\section*{Which side of the Dirac point? Nitrogen and boron in graphene}

\subsection*{The model}

\noindent\textbf{Lecturer:} Take a graphene sheet with nearest-neighbour hopping of magnitude $t$, and measure the energy $E$ from the Dirac point. One carbon atom is replaced by nitrogen or boron, which we represent by a shift $U$ of the on-site energy at that site. A positive $U$ repels electrons. We use the assumed values $t=2.7$ eV, $U=-10$ eV for nitrogen and $U=10$ eV for boron, so the results below belong to this model.

\noindent\textbf{Student:} Repeated scattering at the site gives $T=U+UgT$, where $g$ is the retarded on-site Green function of the clean sheet, per spin. Hence
\begin{equation}
T(E)=\frac{U}{1-Ug(E)} .
\label{eq:T}
\end{equation}

\noindent\textbf{Lecturer:} For $E^2\ll D^2$ we write
\begin{equation}
g(E)=R(E)-\frac{i\pi|E|}{D^2},\qquad
R(E)=\frac{E}{D^2}\ln\frac{E^2}{D^2},\qquad
D^2=\sqrt3\,\pi t^2 ,
\label{eq:g}
\end{equation}
which I derive below. Here $D=6.30$ eV. By convention, the resonance energy $E_0$ is the solution of $1-UR(E_0)=0$ with $|E_0|<D/e$.

\subsection*{A wrong attempt}

\noindent\textbf{Lecturer:} The next passage contains an error, and its final answer is wrong. Read it with that warning in mind.

\noindent\textbf{Student (wrong):} I rewrite the logarithm with a positive argument,
\begin{equation}
R(E)=\frac{2E}{D^2}\ln\frac{D}{|E|}
\qquad\text{(wrong)},
\label{eq:wrongR}
\end{equation}
and set $UR=1$:
\begin{equation}
E_{\mathrm w}=\frac{D^2}{2U\ln(D/|E_{\mathrm w}|)}
\qquad\text{(wrong)}.
\label{eq:wrongE}
\end{equation}
The logarithm is positive, so the resonance energy has the sign of $U$. Nitrogen resonates at $-1.19$ eV and boron at $1.19$ eV. An attractive atom pulls its resonance below the Dirac point.

\subsection*{The symptom}

\noindent\textbf{Lecturer:} Put your nitrogen energy back into the form of $R$ in \eqref{eq:g}, before you rewrote it. What is the logarithm there?

\noindent\textbf{Student:} It is $\ln(E_{\mathrm w}^2/D^2)=-3.33$, a negative number. Both $E_{\mathrm w}$ and the logarithm are negative, so $R(E_{\mathrm w})$ is positive. With $U<0$ I get $UR(E_{\mathrm w})=-1.00$.

\noindent\textbf{Lecturer:} Then the real part of the denominator in \eqref{eq:T} is
\begin{equation}
1-UR(E_{\mathrm w})=2.00 .
\end{equation}
A resonance energy should have made it zero.

\noindent\textbf{Student:} The magnitude came out right, though. Could the sign in \eqref{eq:g} be the mistake, and not my algebra?

\noindent\textbf{Lecturer:} That calls for two checks: first your algebra, then the sign of $R$ from the density of states.

\subsection*{The faulty line}

\noindent\textbf{Lecturer:} The faulty line is \eqref{eq:wrongR}. Inverting the argument of a logarithm changes its sign:
\begin{equation}
\ln\frac{E^2}{D^2}=-2\ln\frac{D}{|E|} .
\label{eq:log}
\end{equation}
You inverted the argument and lost the minus sign. The step from \eqref{eq:wrongR} to \eqref{eq:wrongE} follows correctly, so it carries the error into the answer.

\subsection*{The mended derivation}

\noindent\textbf{Student:} Now show me that $R$ itself has the right sign.

\noindent\textbf{Lecturer:} Start with the density of states $\rho$ on one site, per spin. Let $a$ be the bond length. Near each of the two valleys the bands are $\pm\hbar vq$ with $\hbar v=3ta/2$, the cell area is $A=3\sqrt3a^2/2$, and each band state has half its weight on each sublattice. Therefore
\begin{equation}
\rho(\varepsilon)=\frac{1}{2}\cdot 2\cdot\frac{A}{(2\pi)^2}\,
\frac{2\pi|\varepsilon|}{(\hbar v)^2}
=\frac{|\varepsilon|}{\sqrt3\,\pi t^2} .
\end{equation}
We continue this linear form up to a cutoff $D$ and require one state per site and spin. The integral of $\rho$ from $-D$ to $D$ is $D^2/(\sqrt3\,\pi t^2)$, and setting it to unity gives $D^2=\sqrt3\,\pi t^2$. So $\rho(\varepsilon)=|\varepsilon|/D^2$.

\noindent\textbf{Student:} And the real part is the principal-value integral of $\rho(\varepsilon)/(E-\varepsilon)$.

\noindent\textbf{Lecturer:} Yes. Pair the states at $\varepsilon$ and $-\varepsilon$:
\begin{equation}
R(E)=\frac1{D^2}\,\mathrm{P}\!\int_0^D
\frac{2E\varepsilon}{E^2-\varepsilon^2}\,d\varepsilon
=\frac{E}{D^2}\ln\frac{E^2}{D^2-E^2} .
\label{eq:cone}
\end{equation}
For $E^2\ll D^2$ the denominator in the logarithm becomes $D^2$, which is the form in \eqref{eq:g}. The Sokhotski--Plemelj formula gives the imaginary part, $-\pi\rho(E)$.

\noindent\textbf{Student:} Can I see the sign without doing the integral?

\noindent\textbf{Lecturer:} Look at the integrand for $E>0$. Pairs with $\varepsilon>E$ contribute negative terms, and pairs with $\varepsilon<E$ contribute positive ones. At small $E$ the range above $E$ is the long one, and \eqref{eq:cone} confirms that the negative terms win. Now insert \eqref{eq:log} in $UR(E_0)=1$:
\begin{equation}
E_0=-\frac{D^2}{2U\ln(D/|E_0|)} .
\label{eq:E0}
\end{equation}
The resonance energy has the sign opposite to that of $U$.

\noindent\textbf{Student:} Does this equation have a solution for any $U$?

\noindent\textbf{Lecturer:} With $x=|E_0|/D$ it reads $2x\ln(1/x)=D/|U|$. The left side has its maximum $2/e$ at $x=1/e$, so a solution with $x<1/e$ requires $|U|>eD/2$, which is $8.56$ eV. Our assumed $|U|$ meets this condition. The solution is $x=0.189$, which puts nitrogen at $1.19$ eV and boron at $-1.19$ eV.

\noindent\textbf{Student:} You replaced $D^2-E^2$ by $D^2$. Could that have flipped the sign?

\noindent\textbf{Lecturer:} Keep $D^2-E^2$ as in \eqref{eq:cone} and solve again on the branch near the Dirac point. Nitrogen then comes out at $1.23$ eV, on the same side.

\subsection*{But attraction lowers energies}

\noindent\textbf{Student:} I still object. Nitrogen has an attractive $U$ here. How can attraction put a resonance above the Dirac point?

\noindent\textbf{Lecturer:} Ask how the resonance moves when $U$ changes. Differentiate $R(E_0)=1/U$:
\begin{equation}
\frac{dE_0}{dU}=\frac{D^2}{2U^2\,[\ln(D/|E_0|)-1]} .
\label{eq:slope}
\end{equation}
On our branch $|E_0|<D/e$, so the bracket is positive. Making $U$ more negative does lower $E_0$. The nitrogen resonance comes down towards the Dirac point from above, and it tends to zero as $|U|\to\infty$. Your intuition describes the direction of motion, and you used it to fix the position.

\noindent\textbf{Student:} Then perhaps the zero of the real part is a poor marker. What if the scattering is strongest on the other side?

\noindent\textbf{Lecturer:} Compare $E$ with $-E$. The imaginary part of $g$ is the same at both, while $R$ changes sign. From \eqref{eq:T},
\begin{equation}
\frac{U^2}{|T(-E)|^2}-\frac{U^2}{|T(E)|^2}
=[1+UR(E)]^2-[1-UR(E)]^2=4UR(E) .
\label{eq:pair}
\end{equation}
For $0<|E|<D$ the form of $R$ in \eqref{eq:g} makes $UR(E)$ positive when $E$ and $U$ have opposite signs. At each such pair of energies, the side opposite to $U$ scatters more strongly.

\noindent\textbf{Student:} So is $E_0$ the maximum of $|T|^2$?

\noindent\textbf{Lecturer:} It is not. The imaginary part of the denominator grows with $|E|$ and moves the maximum inward. For nitrogen the maximum lies at $0.479$ eV, between the Dirac point and $E_0$. The two markers differ in energy and agree in sign.

On which side of the Dirac point does each atom scatter more strongly? The figure shows $|T(E)|^2/U^2$ from \eqref{eq:T} and \eqref{eq:g} for $t=2.7$ eV, with $U=-10$ eV for nitrogen and $U=10$ eV for boron, and vertical lines mark the two values of $E_0$. The nitrogen curve peaks above the Dirac point and the boron curve, its mirror image, below it, each between the Dirac point and its own $E_0$.

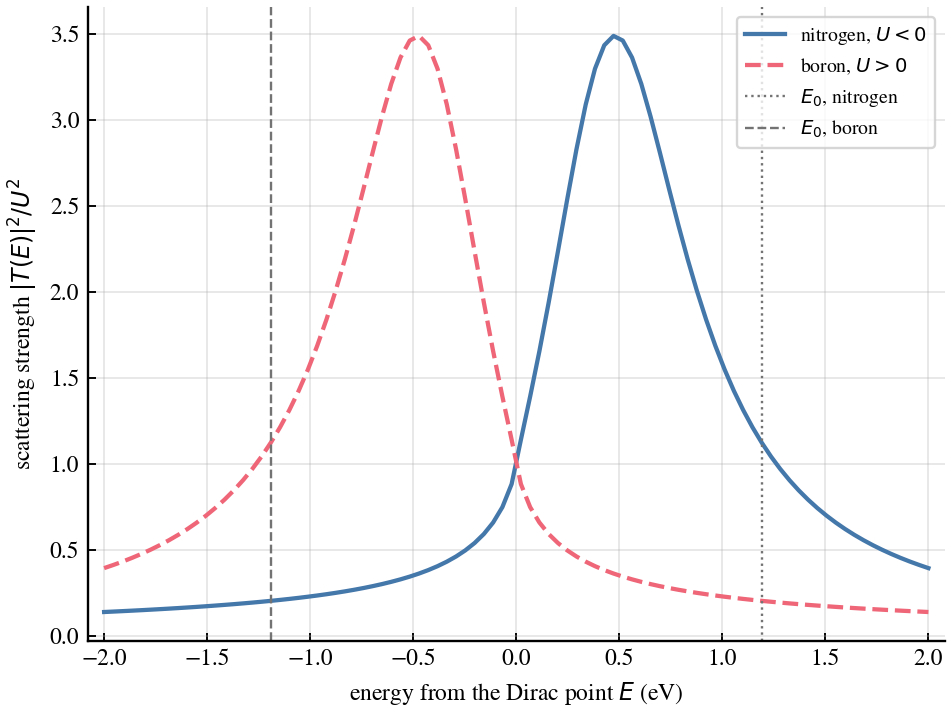

\subsection*{The size of the error}

\noindent\textbf{Student:} How much did my lost minus sign cost?

\noindent\textbf{Lecturer:} Here are the resonance energies in eV:

\begin{center}
\begin{tabular}{lccc}
Atom & assumed $U$ & wrong & correct \\
\hline
nitrogen & $-10$ & $-1.19$ & $1.19$ \\
boron & $10$ & $1.19$ & $-1.19$
\end{tabular}
\end{center}

The error is $2|E_0|=2.38$ eV for each atom, twice the size of the quantity you wanted.

\noindent\textbf{Student:} And in transport?

\noindent\textbf{Lecturer:} Let a small fraction $c$ of the sites carry such atoms at random. To first order in $c$ the self-energy is $cT$, and the scattering rate $1/\tau$ follows from
\begin{equation}
\frac{\hbar}{\tau}=-2c\,\mathrm{Im}\,T=2\pi c\,\rho(E)\,|T(E)|^2 .
\end{equation}
Since $\rho$ is even in energy, the rates at $E_0$ and at your energy $-E_0$ differ through $|T|^2$ alone. With $UR(E_0)=1$,
\begin{equation}
\frac{|T(E_0)|^2}{|T(-E_0)|^2}=1+\frac4{b^2},\qquad
b=\frac{\pi|UE_0|}{D^2}=\frac{\pi}{2\ln(D/|E_0|)} .
\end{equation}
Here $b=0.943$ and the ratio is $5.50$. At the energy where you announced the resonance, the rate is smaller than at $E_0$ by that factor.

\subsection*{The same sign for an adatom}

\noindent\textbf{Student:} Suppose the impurity is an adatom with a level $\epsilon_d$, coupled to one carbon site by $V$. Which sign of $U$ do I use then?

\noindent\textbf{Lecturer:} Eliminating the level gives an energy-dependent potential $V^2/(E-\epsilon_d)$ on that site. Put it in place of $U$ in \eqref{eq:T}:
\begin{equation}
T(E)=\frac{V^2}{E-\epsilon_d-V^2g(E)} .
\end{equation}
The resonance solves $E-\epsilon_d=V^2R(E)$, or, with \eqref{eq:log},
\begin{equation}
E=\frac{\epsilon_d}{1+2(V/D)^2\ln(D/|E|)} .
\label{eq:ad}
\end{equation}
For $|E|<D$ the denominator exceeds unity, so the level is pulled logarithmically towards the Dirac point and keeps the sign of $\epsilon_d$.

\noindent\textbf{Student:} That looks like my old rule, with equal signs.

\noindent\textbf{Lecturer:} Check the effective potential. Since $|E|<|\epsilon_d|$, the difference $E-\epsilon_d$ has the sign opposite to that of $E$, and so does $V^2/(E-\epsilon_d)$. The rule from \eqref{eq:E0} holds here too.

\noindent\textbf{Student:} And the width?

\noindent\textbf{Lecturer:} Linearise the real part of the denominator about the resonance, with $|E|<D/e$, and hold the imaginary part fixed. The half-width $\gamma$ obeys
\begin{equation}
\frac{\gamma}{|E|}=\frac{\pi}{D^2/V^2+2[\ln(D/|E|)-1]} .
\label{eq:width}
\end{equation}
When $\ln(D/|E|)\gg1$ and $\ln(D/|E|)\gg D^2/V^2$, this tends to $\pi/[2\ln(D/|E|)]$. For the substitutional atom, the same linearisation gives \eqref{eq:width} without the term $D^2/V^2$. Our nitrogen then has $\gamma/|E_0|=2.36$. The half-width exceeds the resonance energy, so the linearised form does not describe a separate narrow line here. The sign rule stands without it, because \eqref{eq:pair} used no linearisation.